# Counting the finishing cycles for a damaged germanium surface

A main etch leaves germanium with a damaged skin. Gentle cycles follow: peroxide oxidises a thin layer and HCl strips the oxide. The task is to infer the damage depth from readings taken during the first cycles, and then the number of cycles that meets a damage limit.

## The model

Let $z$ be the depth below the surface left by the main etch, and let $D(z)$ be the fraction of displaced atoms at that depth. The premises are:

- The initial profile is $D(z)=D_0e^{-z/L}$.
- Each cycle removes the same thickness $h$ of germanium. This is the germanium consumed, not the thickness of the oxide.
- A cycle creates no damage and leaves the damage below the removed layer unchanged.
- The limit $D_m$ satisfies $0<D_m<D_0$, and the surface passes when its damage is at most $D_m$.

**Pause and predict.** What is the surface damage after $n$ cycles?

The new surface lies at the old depth $z=nh$, so its damage is

$$D_n=D_0e^{-nh/L}.$$

The condition $D_n\le D_m$ becomes, after taking logarithms,

$$n\ge n^*=\frac{L}{h}\ln\frac{D_0}{D_m}.$$

The required count is the smallest integer not below $n^*$.

## The data

These readings are made for the exercise and rounded as data are. Each was taken with the oxide stripped.

| Cycles completed $j$ | Surface damage $D_j$ (%) |
|---|---|
| 0 | 8.13 |
| 2 | 4.88 |
| 4 | 3.11 |
| 6 | 1.87 |
| 8 | 1.19 |

After 8 cycles the surface has receded by $H=$ 4.9 nm, with a standard error of 0.1 nm. The limit is $D_m=$ 0.3 %.

The errors of $\ln D_j$ are independent, with zero mean and the same standard deviation $\sigma=$ 0.04. To first order, $\sigma$ is the relative error of a reading. The error of $H$ is independent of them.

## Step 1: make the problem linear

**Pause and predict.** Which combination of the unknowns $D_0$, $L$ and $h$ can the damage readings fix without the recess?

Set $y_j=\ln(D_j/D_m)$. The model gives

$$y_j=a-kj,\qquad a=\ln\frac{D_0}{D_m},\qquad k=\frac{h}{L}.$$

The readings fix $D_0$ and the ratio $h/L$. Scaling $h$ and $L$ by a common factor leaves every $D_j$ unchanged, so separating them takes the recess.

The mean cycle number is $\bar j=4$, and $S=\sum_j(j-4)^2=$ 40. Least squares with equal weights gives

$$k=-\frac{1}{S}\sum_j(j-4)\,y_j,\qquad a=\bar y+4k.$$

The results are $k=$ 0.240 per cycle and $a=$ 3.29. Hence $D_0=D_me^a=$ 8.03 %.

The largest residual in $y$ has magnitude 0.018, which is below $\sigma$.

The recess gives $h=H/8=$ 0.613 nm, and therefore $L=h/k=$ 2.55 nm.

## Step 2: find the count

**Pause and predict.** Will an error in the recess change the count?

Substituting $L/h=1/k$ gives

$$n^*=\frac{a}{k}=13.7.$$

The recess has cancelled. Its error affects $h$ and $L$ in the same proportion and leaves $n^*$ alone. Rounding up gives 14 cycles as the central estimate.

## Step 3: carry the errors through

The slope is a weighted sum of the $y_j$ with weights $-(j-4)/S$. For independent errors the squared weights add:

$$\sigma_k^2=\sigma^2\sum_j\frac{(j-4)^2}{S^2}=\frac{\sigma^2}{S}.$$

The weights of $k$ sum to zero, so the errors of $\bar y$ and $k$ are uncorrelated. From $a=\bar y+4k$ it follows that

$$\sigma_a^2=\sigma^2\left(\frac15+\frac{16}{S}\right),\qquad \operatorname{cov}(a,k)=\frac{4\sigma^2}{S}.$$

Numerically, $\sigma_k=$ 0.00632 per cycle and $\sigma_a=$ 0.0310. To first order, $\sigma_a$ is also the relative error of $D_0$.

For the damage depth, $L=H/(8k)$ combines two independent errors. To first order,

$$\frac{\sigma_L}{L}=\sqrt{\left(\frac{\sigma_H}{H}\right)^2+\left(\frac{\sigma_k}{k}\right)^2},$$

so $\sigma_L=$ 0.085 nm.

**Pause and predict.** If $a$ and $k$ both come out too high, do their effects on $n^*=a/k$ add or oppose each other?

Differentiation gives

$$\delta n^*=\frac{\delta a-n^*\,\delta k}{k}.$$

The effects oppose each other. Since the covariance is positive, it reduces the error of $n^*$:

$$\sigma_{n^*}=\frac{\sigma}{k}\sqrt{\frac15+\frac{(n^*-4)^2}{S}}=0.266.$$

Dropping the covariance would give 0.383 instead. The term $(n^*-4)^2/S$ shows the cost of extrapolation: it grows with the distance between the predicted endpoint and the mean cycle number of the data.

## Step 4: choose a count with a margin

Rounding up does not by itself protect against data errors. Require instead that the fitted line plus two standard errors meets the limit. At a chosen $n$, the fitted value $a-kn$ has the standard error

$$s(n)=\sigma\sqrt{\frac15+\frac{(n-4)^2}{S}}.$$

The condition is

$$u(n)=a-kn+2s(n)\le0.$$

**Pause and predict.** Does the central count of 14 cycles pass this stricter condition?

Convert $u$ back to damage with $D_me^{u(n)}$:

| Cycles | Damage at the upper margin (%) |
|---|---|
| 14 | 0.318 |
| 15 | 0.253 |

The first row exceeds the limit and the second meets it. To see that no smaller count passes, note that

$$\left|\frac{ds}{dn}\right|=\frac{\sigma|n-4|}{S\sqrt{1/5+(n-4)^2/S}}<\frac{\sigma}{\sqrt S}=\sigma_k.$$

Here $k>2\sigma_k$, so $u(n)$ falls with every added cycle. The count with the margin is therefore 15, one more than the central estimate. It consumes an estimated 9.19 nm of germanium.

The plot below shows the fitted damage $D_me^{a-kn}$ and its upper margin $D_me^{u(n)}$ near the limit, for $\sigma=$ 0.04 and $D_m=$ 0.3 %. At 14 cycles the fitted curve is already below the limit while the margin curve is still above it; at 15 cycles both are below.

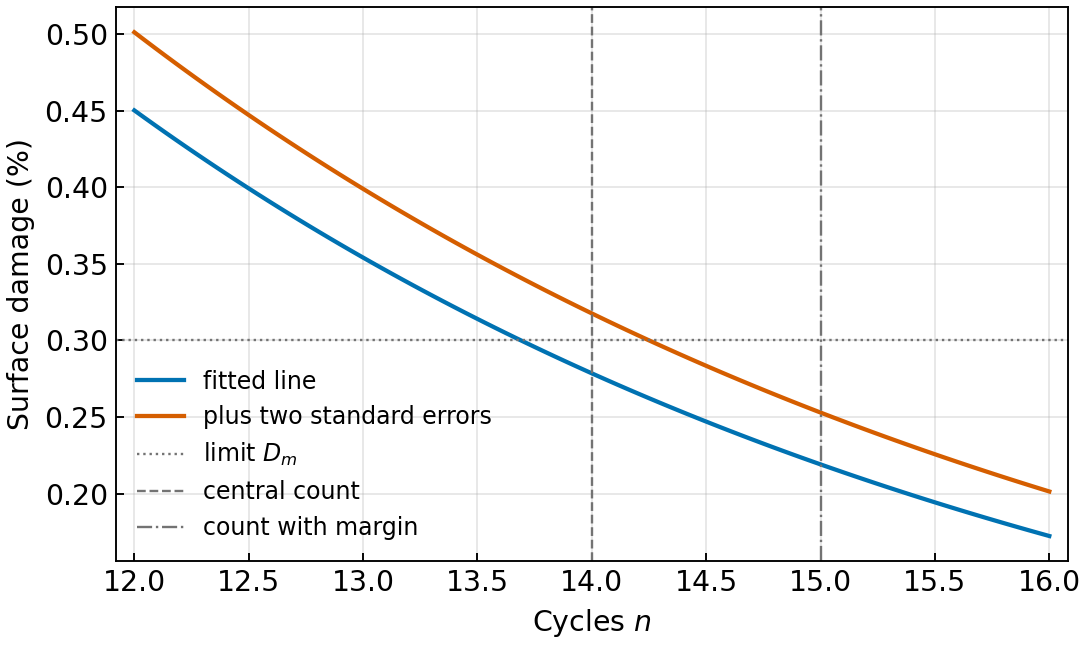

## Step 5: test a shared calibration error

Independent errors partly average out. Suppose instead that the instrument reads $g$ times the true damage at every point, while $D_m$ is a true fraction.

**Pause and predict.** Which fitted parameter changes?

Every $y_j$ is shifted by $\ln g$. The slope stays the same, and the true intercept is $a-\ln g$. The corrected endpoint is

$$n^*_{\rm true}=n^*-\frac{\ln g}{k}.$$

For a made-up factor $g=$ 0.95, the instrument under-reads and the endpoint moves up to 13.9. The central count remains 14.

## The inferred answer

| Quantity | Estimate | Standard error |
|---|---|---|
| $D_0$ (%) | 8.03 | 0.25 |
| $h$ (nm) | 0.613 | 0.013 |
| $L$ (nm) | 2.55 | 0.085 |
| $n^*$ | 13.7 | 0.27 |

The central estimate calls for 14 cycles, and the two-standard-error margin for 15. Both counts extend the fitted line beyond the eighth cycle, so they rest on the premises that the profile stays exponential to that depth and that the later cycles also remove $h$ without new damage.